# Equal-area anode rings: reading the seed and the gap from plating data

**The problem.** Four independently biased, concentric anode rings (the innermost a disc) of equal area face a 300 mm wafer with a 50 nm copper seed, contacted around its edge. These readings are made for the exercise and rounded as data are:

| Quantity | Reading | Standard uncertainty |
|---|---|---|
| Mean current density of every ring, $i_0$ | 5.00 mA/cm² | 0.05 mA/cm² |
| Seed potential, centre minus edge, $\Delta\phi$ | 142 mV | 2 mV |
| $\delta_k=(i_{\rm outer}-i_{\rm inner})/i_0$, rings 1 to 4 | 3.7, 3.8, 3.6, 3.8 % | 0.1 % each |

All errors are independent. Find the seed's sheet resistance $R_s$ and the area-specific resistance $\rho$ (in Ω m²) between anode and seed.

**Comment 1: what "local" and "weak" mean.** Current into the wafer counts as positive. Locality means that each point sees only the ring opposite: $i=(V_k-\phi)/\rho$, with uniform $\rho$ and any constant offset absorbed in $V_k$. Weakness means that $\phi$ is computed with $i=i_0$, to first order in $\varepsilon=R_sR^2/(4\rho)$, where $R$ is the wafer radius.

**Comment 2: where the 4 comes from.** The seed carries the current collected inside $r$, so its sheet current is $\pi r^2i_0/(2\pi r)=i_0r/2$, directed outward. With uniform $R_s$,

$$\phi(r)-\phi(R)=\frac{R_si_0}{4}(R^2-r^2),\qquad \Delta\phi=\frac{R_si_0R^2}{4}.$$

**Comment 3: why equal areas.** At fixed $V_k$, a ring between $a_{k-1}$ and $a_k$ has

$$\delta_k=\frac{R_s}{4\rho}\,(a_k^2-a_{k-1}^2).$$

The $N$ values sum to $\varepsilon$, so the largest is at least $\varepsilon/N$, with equality when all are equal. Hence $a_k=R\sqrt{k/N}$, here 75, 106, 130 and 150 mm, and

$$\delta=\frac{R_sR^2}{4N\rho}.$$

**Comment 4: what the biases do.** Equal ring means require $V_k-V_{k+1}=\Delta\phi/N$, or 35.5 mV. Since $i$ is linear in $r^2$, every ring then spans $i_0(1\pm\delta/2)$, and $\delta$ is also the spread over the whole wafer.

**Comment 5: inversion.** Equal uncertainties make the mean $\bar\delta$ the least-squares estimate: 3.73 %. The scatter gives $\chi^2=$ 2.75, below its expectation $N-1=3$. Then

$$R_s=\frac{4\Delta\phi}{i_0R^2},\qquad \rho=\frac{\Delta\phi}{Ni_0\bar\delta}.$$

**Comment 6: errors.** Write $u$ for relative standard uncertainties; $u_\delta$ is that of $\bar\delta$, reduced by $\sqrt N$ from a single reading. Linearising the logarithms,

$$u_{R_s}^2=u_{\Delta\phi}^2+u_{i_0}^2,\qquad u_\rho^2=u_{R_s}^2+u_\delta^2.$$

The shared readings correlate the two results with coefficient $u_{R_s}/u_\rho=$ 0.79. They cancel in $\varepsilon=N\bar\delta$, which carries $u_\delta$ alone.

**Answer.**

- $R_s=$ 0.505 ± 0.009 Ω per square
- $\rho=$ 191 ± 4 Ω cm²
- $\varepsilon=$ 0.149 ± 0.002

Taking the seed thickness $t$ as error-free, its effective resistivity $R_st$ is 25.2 ± 0.4 nΩ m.

**Comment 7: testing "weak" on the central disc.** Without the weak approximation, charge conservation gives $\nabla^2 i=(R_s/\rho)\,i$, so $i\propto I_0(r\sqrt{R_s/\rho})$ there, with $I_0$ and $I_1$ modified Bessel functions. With $z=R\sqrt{R_s/(N\rho)}=2\sqrt{\bar\delta}$,

$$\delta_1=\frac{z\,[I_0(z)-1]}{2I_1(z)},$$

or 3.69 %. It differs from $\bar\delta$ by less than the standard uncertainty of $\bar\delta$.

The full result for $\delta_1$ bends away below the straight line of the weak approximation as the sheet resistance $R_s$ grows. Both are drawn for four equal-area rings, with $R=$ 150 mm and $\rho=$ 191 Ω cm² held fixed. At the marked $R_s$ of this seed the two curves nearly coincide.

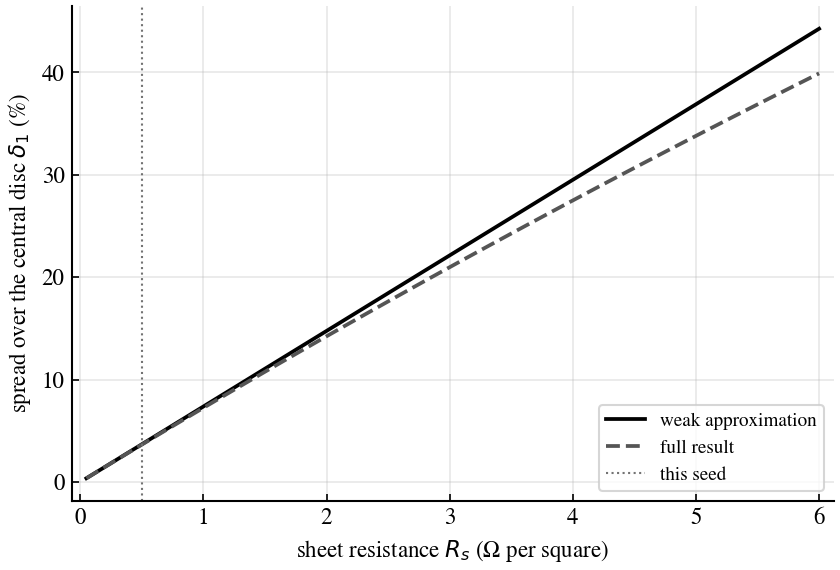

